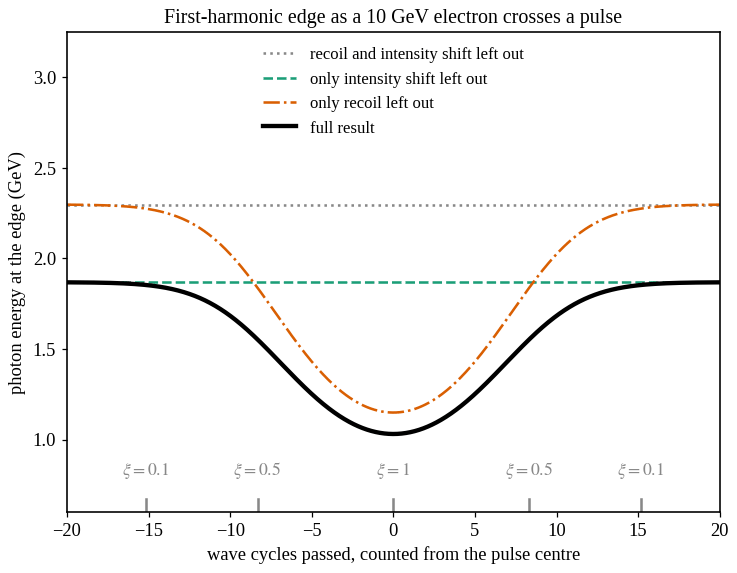

A 10 GeV electron meets a circularly polarized laser pulse of 1.5 eV photons head-on. The curves give the highest photon energy in the first harmonic of the scattered light, calculated for a slowly varying pulse by applying the constant-wave result at each local field strength $\xi$. Two effects lower this edge: the recoil of the electron, and the intensity shift, which arises because the wave makes the electron respond as if it were heavier.

You want to keep only one of the two effects and stay within 5% of the full result. Where does this work?

**A.** Keeping only the intensity shift works near the pulse centre; keeping only recoil works outside the outer $\xi=0.1$ marks.

**B.** Keeping only the intensity shift works outside the outer $\xi=0.1$ marks, where the wave is weak.

**C.** Keeping only recoil works outside the outer $\xi=0.1$ marks; keeping only the intensity shift works nowhere in the plotted range.

**D.** Keeping either one works where the dashed and dash-dotted curves cross.

**Answer: C.** Outside the outer marks, the dashed curve, which keeps only recoil, almost merges with the black one. The dash-dotted curve, which keeps only the intensity shift, never comes close enough.

The scale follows from the denominator of the edge energy, which is proportional to

$$1+\xi^2+r .$$

Here $\xi^2$ is the intensity shift and $r$ is the recoil term, fixed by the electron and laser-photon energies. At the crossings the two effects are equal, so $r=\xi^2$. These points lie just outside the $\xi=0.5$ marks, which puts $r$ slightly below 0.25; the calculation gives 0.23.

Leaving out the intensity shift makes the edge too high by a fraction $\xi^2/(1+r)$, which is below 5% for $\xi$ up to about 0.25. Leaving out recoil costs $r/(1+\xi^2)$. For this beam and laser colour, that drops below 5% only when $\xi$ exceeds about 1.9, well beyond the peak of this pulse.

**Why the others fail**

- **A** is right about the outer region but not the centre. The intensity shift is the larger effect there, yet the gap between the dash-dotted and black curves is still about 0.12 GeV. Divide that by the height of the black minimum: the error is more than twice the allowance.
- **B** treats recoil as if it faded with the wave. Follow the dash-dotted curve outward: it joins the dotted line, while the black curve levels off well below. Recoil depends on the energy of the individual laser photons, so it survives in a weak wave.
- **D** takes agreement between two approximations for accuracy. At the crossings both lie about 0.3 GeV above the black curve, an error of nearly 20%.